# Is there a few-state Hamiltonian that gives the spin-wave stiffness of the saturated Stoner gas?

**Question.** For a Stoner ferromagnet with contact repulsion $U$, the pole of $\chi_{+-}=\chi^0_{+-}/(1-U\chi^0_{+-})$ lies at $\hbar\omega=Dq^2$ for small $q$, with

$$D=\frac{1}{n_\uparrow-n_\downarrow}\left[\frac{\hbar^2 n}{2m}-\frac{\hbar^4(k_\uparrow^5-k_\downarrow^5)}{30\pi^2m^2\Delta}\right].$$

I can follow the expansion, but I don't see why a negative term appears. Is there a model small enough to diagonalise by hand that gives the same $D$ for full polarisation? I'd like numbers at $k_Fa=2$.

---

**Answer.** Yes: two electrons in four spin orbitals. The negative term is level repulsion between the spin wave and a spin-flip state at energy $\Delta$.

## Conventions

Take electrons at zero temperature in one isotropic parabolic band of a model doped semiconductor, with $\varepsilon_k=\hbar^2k^2/2m$. The scattering length $a$ is defined by $U=4\pi\hbar^2a/m$, and $k_F$ by $n=k_F^3/3\pi^2$, also when the gas is polarised. In the saturated state all spins are up, so $k_\uparrow=2^{1/3}k_F$. Write $E_\uparrow=\varepsilon_{k_\uparrow}$. The exchange splitting is $\Delta=U(n_\uparrow-n_\downarrow)$, which is $Un$ here.

## The four-orbital model

Keep two up orbitals with momenta $\pm p$ and two down orbitals with momenta $\pm p+q$, where $q$ is parallel to $p$. The volume $\Omega$ holds two electrons at the density of the gas, so $2/\Omega=n$ and $U/\Omega=\Delta/2$.

The saturated state $|F\rangle$ has both up orbitals filled. Its interaction energy is zero, because the contact term acts between opposite spins. Two states have one flipped spin and total momentum $q$:

$$|A\rangle=c^\dagger_{p+q\downarrow}c_{p\uparrow}|F\rangle,\qquad |B\rangle=c^\dagger_{-p+q\downarrow}c_{-p\uparrow}|F\rangle .$$

In each of them the down electron meets one up electron, which costs $U/\Omega$. The contact term also turns $|A\rangle$ into $|B\rangle$, and reordering the fermion operators gives this element the sign $-U/\Omega$. With $y=\hbar^2pq/m$, the energies relative to $|F\rangle$ are the eigenvalues of

$$H=\begin{pmatrix}\varepsilon_q+y+\Delta/2&-\Delta/2\\-\Delta/2&\varepsilon_q-y+\Delta/2\end{pmatrix}.$$

Now use the combinations $(|A\rangle\pm|B\rangle)/\sqrt2$:

$$H'=\begin{pmatrix}\varepsilon_q&y\\y&\varepsilon_q+\Delta\end{pmatrix}.$$

The first combination is the spin wave. At $q=0$ it is a rigid rotation of the total spin and costs nothing. The second is a spin flip that pays the full splitting $\Delta$. The coupling $y$, linear in $q$, pushes the spin wave down:

$$\hbar\omega=\varepsilon_q+\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+y^2}
=\varepsilon_q-\frac{y^2}{\Delta}+O(q^4).$$

Hence

$$D_{\text{model}}=\frac{\hbar^2}{2m}-\frac{\hbar^4p^2}{m^2\Delta}.$$

## Choosing $p$

In a filled Fermi sphere, the mean square of the momentum component along $q$ is $k_\uparrow^2/5$. Give the model the same mean square, $p=k_\uparrow/\sqrt5$. Then

$$D_{\text{model}}=\frac{\hbar^2}{2m}\left(1-\frac{4E_\uparrow}{5\Delta}\right).$$

Your formula gives the same expression when $k_\downarrow=0$ and $n=n_\uparrow=k_\uparrow^3/6\pi^2$.

## Numbers at $k_Fa=2$

The definitions give

$$\frac{\Delta}{E_\uparrow}=\frac{2^{7/3}k_Fa}{3\pi}=1.069.$$

This exceeds 1, so the bottom of the down band lies above the up Fermi level and the saturated state is self-consistent. The stiffness is

$$\frac{D}{\hbar^2/2m}=1-\frac{12\pi}{5\cdot2^{7/3}k_Fa}=0.2520.$$

For energies in laboratory units, assume $m=0.3\,m_e$ and a density of 10¹⁹ cm⁻³. These are parameters of the model, and so are the results:

| Quantity | Value |
|---|---|
| $a$ | 3.00 nm |
| $E_\uparrow$ | 89.6 meV |
| $\Delta$ | 95.8 meV |
| $p$ | 0.376 nm⁻¹ |
| $\hbar^2/2m$ | 127 meV nm² |
| level-repulsion term | −95.0 meV nm² |
| $D$ | 32.0 meV nm² |

Saturation requires $\Delta>E_\uparrow$, so throughout the saturated regime $D>\hbar^2/10m$.

## Why two momenta suffice

The pole condition of the gas is

$$1=\frac U\Omega\sum_k\frac{f_{k\uparrow}-f_{k+q\downarrow}}{\Delta+\varepsilon_{k+q}-\varepsilon_k-\hbar\omega}.$$

At $q=\omega=0$ it is satisfied by the definition of $\Delta$. Expanding in $q$ with $\hbar\omega\propto q^2$ gives

$$(n_\uparrow-n_\downarrow)\hbar\omega=\frac1\Omega\sum_k(f_{k\uparrow}-f_{k+q\downarrow})\left[(\varepsilon_{k+q}-\varepsilon_k)-\frac{(\varepsilon_{k+q}-\varepsilon_k)^2}{\Delta}\right]+O(q^4).$$

The first term sums to $n\hbar^2q^2/2m$; shifting $k+q\to k$ in the down part makes both spins add. The second needs the mean square momentum along $q$ in each Fermi sphere and gives the $k^5$ difference. This is your general $D$.

For full polarisation, the order $q^2$ therefore contains the occupied momenta through their number and their mean square along $q$. The two-momentum model matches both. Its own secular equation is the same pole condition with two terms in the sum:

$$1=\frac\Delta2\left[\frac1{\Delta+\varepsilon_q+y-\hbar\omega}+\frac1{\Delta+\varepsilon_q-y-\hbar\omega}\right].$$

## Where the model and the gas part

At order $q^4$ the fourth moment enters, and there the two differ. With $Q=q/k_\uparrow$ and $\delta=\Delta/E_\uparrow$, the $Q^4$ term of $\hbar\omega/E_\uparrow$ is $+16/(25\delta^3)$ in the model and $-16/(175\delta^3)$ in the saturated gas.

At finite $q$ the sum over the sphere can be done in closed form. With $u=(\Delta+\varepsilon_q-\hbar\omega)/(2QE_\uparrow)>1$, the gas obeys

$$1=\frac{3\delta}{8Q}\left[2u+(1-u^2)\ln\frac{u+1}{u-1}\right].$$

Solving this for $u$ gives the last column, to be compared with the common limit 0.2520 at $q\to0$:

| $q/k_\uparrow$ | $\hbar\omega/\varepsilon_q$, four orbitals | $\hbar\omega/\varepsilon_q$, gas |
|---|---|---|
| 0.1 | 0.2571 | 0.2512 |
| 0.2 | 0.2718 | 0.2489 |
| 0.4 | 0.3209 | 0.2390 |

At these wavevectors the model lies above the limit and the gas below it.

The plot below shows $\hbar\omega/\varepsilon_q$ against $q/k_\uparrow$ for the model and the gas, with $k_Fa=2$ held fixed. Both curves approach the common limit at small $q$; as $q$ grows they separate in opposite directions, and the model departs from the limit faster than the gas.

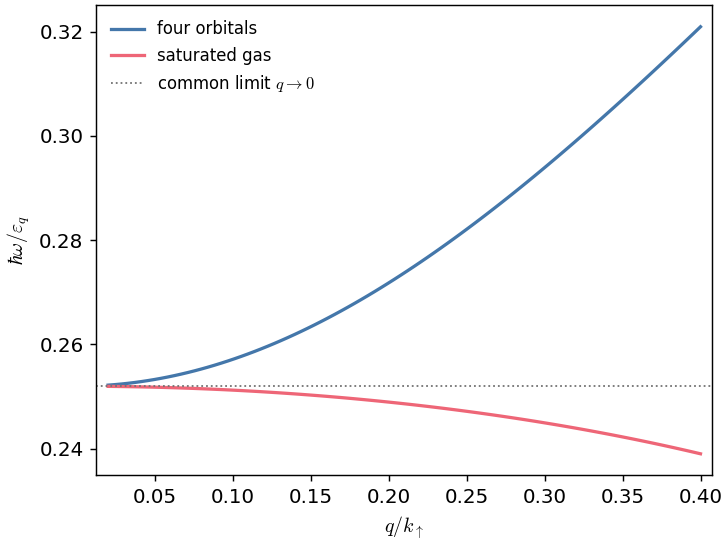

## Partial polarisation

With $\zeta=(n_\uparrow-n_\downarrow)/n$, equal chemical potentials require $\Delta=\varepsilon_{k_\uparrow}-\varepsilon_{k_\downarrow}$ with $k_{\uparrow,\downarrow}=k_F(1\pm\zeta)^{1/3}$. The general formula becomes

$$D=\frac{\hbar^2}{2m\zeta}\left[1-\frac25\,\frac{(1+\zeta)^{5/3}-(1-\zeta)^{5/3}}{(1+\zeta)^{2/3}-(1-\zeta)^{2/3}}\right].$$

For small $\zeta$ the fraction is $\frac52(1-\zeta^2/9)$ to second order. The kinetic term and the level repulsion then cancel at leading order, which leaves $D=\hbar^2\zeta/18m$.